The two-over-pi limit of a one-bit pixel

A one-bit pixel collects electrons during an exposure and reports a 1 if at least q of them arrived, and a 0 otherwise. This page proves how much it can tell about the mean electron number H, compared with a pixel that reports the full count. For large H and the best threshold, the fraction is 2/π.

1. Premises, conventions and statement

The electron number N in one exposure follows a Poisson law with mean H:

p(k) = e^(−H) H^k / k!,  k = 0, 1, 2, …

The comparator adds no noise, and q is a positive integer. The bit is B = 1 for N ≥ q and B = 0 for N < q. Its probability of being set is P = Pr(N ≥ q). The threshold may be chosen to suit H, but it is held fixed when P is differentiated with respect to H.

Fisher information is the mean square of the score, the derivative of the log-probability with respect to H. For the full count the score is N/H − 1. Its variance is H/H² = 1/H, so the counting pixel has information 1/H.

For the bit, the score is P′/P when B = 1 and −P′/(1−P) when B = 0, with P′ = dP/dH. The mean square is

J = P′²/P + P′²/(1−P) = P′² / [P(1−P)].

To find P′, differentiate 1 − P, which is the finite sum of p(k) from k = 0 to q − 1. Since dp(k)/dH = p(k−1) − p(k), with p(−1) = 0, the sum telescopes to −p(q−1). Hence

P′ = p(q−1) = e^(−H) H^(q−1) / (q−1)!

J = [e^(−H) H^(q−1) / (q−1)!]² / [P(1−P)].

The quantity of interest is the retained fraction

η = J / (1/H) = H J.

If the parameter of interest is not H but a light level θ on which H depends smoothly, both informations are multiplied by (dH/dθ)², and η is unchanged.

Measure the threshold from the mean in standard deviations, x = (q − H)/√H. Write φ(x) = e^(−x²/2)/√(2π) for the standard normal density, and Q(x) for the probability that a standard normal variable Z exceeds x. The statement has two parts.

(a) If H → ∞ and (q − H)/√H → x, then η → g(x), where

g(x) = φ(x)² / [Q(x) (1 − Q(x))].

(b) g(0) = 2/π, and g(x) < 2/π for every x ≠ 0.

At x = 0 the value follows at once: φ(0)² = 1/(2π) and Q(0) = 1/2, so g(0) = [1/(2π)]/(1/4) = 2/π. In terms of J, a threshold with x → 0 gives J ≈ 2/(πH), in the sense that the ratio of the two sides tends to 1.

2. Route 1: Laplace's method and a square inside a disc

This route treats P as an integral over H and uses no limit theorem of probability.

Step 1: an integral for P. At H = 0 no electron arrives, so P = 0. Integrating P′ from 0 to H gives

P = ∫ from 0 to H of f(t) dt,  f(t) = e^(−t) t^(q−1) / (q−1)!,

and P′ = f(H).

Step 2: centre on the maximum. Put m = q − 1 with m ≥ 1. The function f has its maximum at t = m. With t = m + v√m,

√m f(m + v√m) = A(m) e^(E(v)),

A(m) = √m · m^m e^(−m) / m!,

E(v) = m ln(1 + v/√m) − v√m.

Stirling's formula gives A(m) → 1/√(2π). Expanding the logarithm gives E(v) → −v²/2, uniformly on each bounded range of v. So the scaled integrand tends to φ(v).

Step 3: take the limit under the integral. In the variable v,

P = A(m) ∫ from −√m to w of e^(E(v)) dv,  w = (H − m)/√m.

As (q − H)/√H → x, the ratio m/H tends to 1 and w tends to −x. An integrable bound is needed for the integrand. For −1 < y ≤ 0 the inequality ln(1+y) ≤ y − y²/2 holds, because the difference of its two sides vanishes at y = 0 and has derivative y²/(1+y) ≥ 0. With y = v/√m this gives E(v) ≤ −v²/2 for v ≤ 0. For v > 0, ln(1+y) ≤ y gives E(v) ≤ 0, which suffices because w stays bounded. Dominated convergence then yields

P → ∫ from −∞ to −x of φ(v) dv = Q(x).

Step 4: the slope. Since P′ = f(m + w√m), w → −x and H/m → 1,

√H P′ → φ(−x) = φ(x).

Therefore

η = (√H P′)² / [P(1−P)] → φ(x)² / [Q(x)(1 − Q(x))] = g(x),

which is part (a).

Step 5: the best x. Take two independent standard normal variables Z₁ and Z₂, and set a = |x|. The probability that both lie between −a and a is (1 − 2Q(a))². This event is a square in the (Z₁, Z₂) plane, and the square lies inside the disc of radius a√2. The probability of the disc is

∫ from 0 to a√2 of r e^(−r²/2) dr = 1 − e^(−a²).

The square cannot hold more probability than the disc, so

(1 − 2Q(a))² ≤ 1 − e^(−a²).

Because 4Q(1−Q) = 1 − (1−2Q)², and because Q(1−Q) has the same value at x and −x, this means

4 Q(x)(1 − Q(x)) ≥ e^(−x²).

Insert it into g:

g(x) = e^(−x²) / [2π Q(x)(1 − Q(x))] ≤ 4/(2π) = 2/π.

For a > 0 the disc contains regions of positive probability outside the square, so the inequality is strict. This is part (b).

Step 6: the maximum over thresholds in a window. Fix a number K > 0 and, for each H, take the best integer q with |q − H| ≤ K√H. The corresponding x values lie in a bounded interval, so every sequence H → ∞ has a subsequence on which they converge to some x*. On it η → g(x*) ≤ 2/π. The integer nearest to H has x → 0 and reaches 2/π in the limit. The best η in the window therefore tends to 2/π, and x* = 0.

3. Route 2: correlation between the bit and the count

This route never uses the factorial form of P′. It turns η into a squared correlation coefficient and lets the central limit theorem do the rest.

Step 1: η is a squared correlation. Differentiating p(k) gives dp(k)/dH = p(k)(k − H)/H. Apply this to the finite sum for 1 − P:

P′ = −(1/H) × (sum of (k − H) p(k) over k < q).

The mean of N − H is zero, so the sum over k < q is minus the sum over k ≥ q. Thus

P′ = E[(N − H) B] / H = Cov(N, B) / H.

The variance of N is H and that of B is P(1−P). Hence

η = H P′² / [P(1−P)] = Cov(N, B)² / [Var(N) Var(B)] = ρ²,

where ρ is the correlation coefficient of the count and the bit. The fraction of information kept is the fraction of the variance of N that a linear function of the bit explains.

With the standardised count X = (N − H)/√H,

η = C² / [P(1−P)],  C = E[X B].

Step 2: the Gaussian limit. The logarithm of the characteristic function of X is

ln E[e^(isX)] = H(e^(is/√H) − 1) − is√H → −s²/2.

By Lévy's continuity theorem, X converges in distribution to Z. If (q − H)/√H → x, then P → Q(x). The second moment E[X²] = 1 is bounded, so the truncated first moment converges as well:

C → E[Z; Z ≥ x] = ∫ from x to ∞ of z φ(z) dz = φ(x).

Here E[Z; Z ≥ x] denotes the mean of Z times the indicator of Z ≥ x. Thus η → φ(x)²/[Q(x)(1−Q(x))] = g(x), which is part (a) again.

Step 3: the best x, by differentiation. Let h(x) = φ(x)/Q(x), the mean of Z given Z > x, and let r(x) = h(x) − x, the mean excess over the threshold. From φ′ = −xφ and Q′ = −φ,

h′ = h(h − x),  r′ = h(h − x) − 1.

Integration by parts gives E[Z² | Z > x] = 1 + x h. The variance of Z given Z > x is then

1 + x h − h² = −r′.

This variance is positive, so r decreases strictly with x. Now differentiate g and use φ(x)/(1 − Q(x)) = h(−x):

d ln g/dx = −2x + h(x) − h(−x) = r(x) − r(−x).

For x > 0 this is negative and for x < 0 it is positive. So g has its single maximum at x = 0, where it equals 2/π. This is part (b).

Step 4: thresholds far from the mean. Let |q − H| ≥ 3√H. For q above H, the Cauchy–Schwarz inequality gives C² ≤ E[X²; X ≥ x] P. For q below H, use E[X] = 0 to write C = −E[X; X < x], so that C² ≤ E[X²; X < x] (1−P). In either case

η ≤ E[X²; |X| ≥ 3] / (1 − Pr(|X| ≥ 3)).

The fourth central moment of a Poisson variable is H + 3H², so E[X⁴] = 3 + 1/H. The numerator is at most E[X⁴]/9, and Chebyshev's inequality bounds the probability in the denominator by 1/9. Hence

η ≤ (3 + 1/H)/8 ≤ 1/2 for H ≥ 1.

This lies below 2/π. For the remaining thresholds x lies between −3 and 3. Consider the best of them for each H: from any sequence H → ∞ a subsequence can be picked on which x converges, and there η tends to a value of g, hence to at most 2/π. The integer nearest to H attains 2/π in the limit. So the maximum of η over all positive integers q tends to 2/π, and the best threshold satisfies (q − H)/√H → 0.

4. What each route assumes

Both routes assume Poisson counts with mean H, a noiseless integer threshold, and H → ∞. Both compare the bit with a counter that reports N without error.

Route 1 assumes
– the factorial form of P′ and the integral for P that follows from it;
– Stirling's formula and dominated convergence;
– a threshold within a fixed number K of standard deviations from H.

Route 2 assumes
– the Poisson score (N − H)/H, which makes η a squared correlation;
– convergence of X to a normal variable, with E[X²] = 1;
– for the far thresholds, the fourth moment of the Poisson law. With it, the result covers all positive integers q.

The word "limit" refers to H → ∞. It is not a ceiling at finite H. For q = 1, P = 1 − e^(−H) and P′ = e^(−H), so

η = H e^(−H)/(1 − e^(−H)) = H/(e^H − 1),

which tends to 1 as H → 0. A dim pixel with threshold 1 loses no information in that limit.

The curves of η draw closer to the limit g(x) as the threshold rises from q = 1 through 5 to 50. Along each curve q is fixed and H varies, so that x = (q − H)/√H grows as the pixel gets dimmer. For q = 1 the fraction climbs well above 2/π on the right, while g(x) only touches that line, at x = 0.

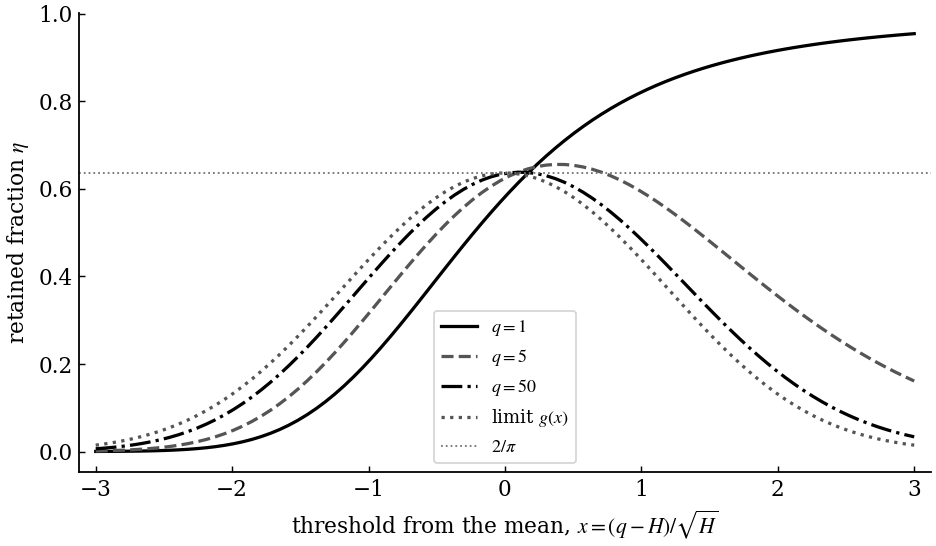

5. Worked case: H = 50, q = 50

The slope is P′ = 0.05633 and the probability of a set bit is P = 0.5188. The information of the bit is J = 0.01271, against 1/H = 0.02000 for the counter. The retained fraction is

η = 0.6354, compared with 2/π = 0.6366.

The finite-H value is 0.19 % below the limit. Neighbouring thresholds at the same H give:

q | x | P | η | g(x)
43 | -0.99 | 0.856 | 0.3963 | 0.4420
47 | -0.42 | 0.683 | 0.5733 | 0.5961
50 | 0 | 0.519 | 0.6354 | 0.6366
51 | 0.14 | 0.462 | 0.6381 | 0.6320
52 | 0.28 | 0.407 | 0.6316 | 0.6183
57 | 0.99 | 0.178 | 0.4846 | 0.4420

The largest η in the table belongs to q = 51, not to q = 50, and it lies slightly above 2/π. The order of these two thresholds follows from their slopes and variances. Since p(k)/p(k−1) = H/k and H is here an integer, the probabilities p(H−1) and p(H) are equal, so the thresholds q = H and q = H + 1 have the same slope P′. They differ in the variance P(1−P) of the bit. At q = 51, P is farther from 1/2, the variance is smaller, and J is larger. Both thresholds have x → 0 as H grows, so both share the limit 2/π.

Now take M = 1000 independent exposures at constant H. Informations add, and the Cramér–Rao bound for an unbiased estimate of H gives a relative standard deviation of at least

1/√(M H) = 0.447 % from full counts,

1/√(M H η) = 0.561 % from bits with q = 50.

For equal bounds the one-bit pixel needs 1/η = 1.574 times as many exposures. For H → ∞ with x → 0 this factor tends to π/2 = 1.571.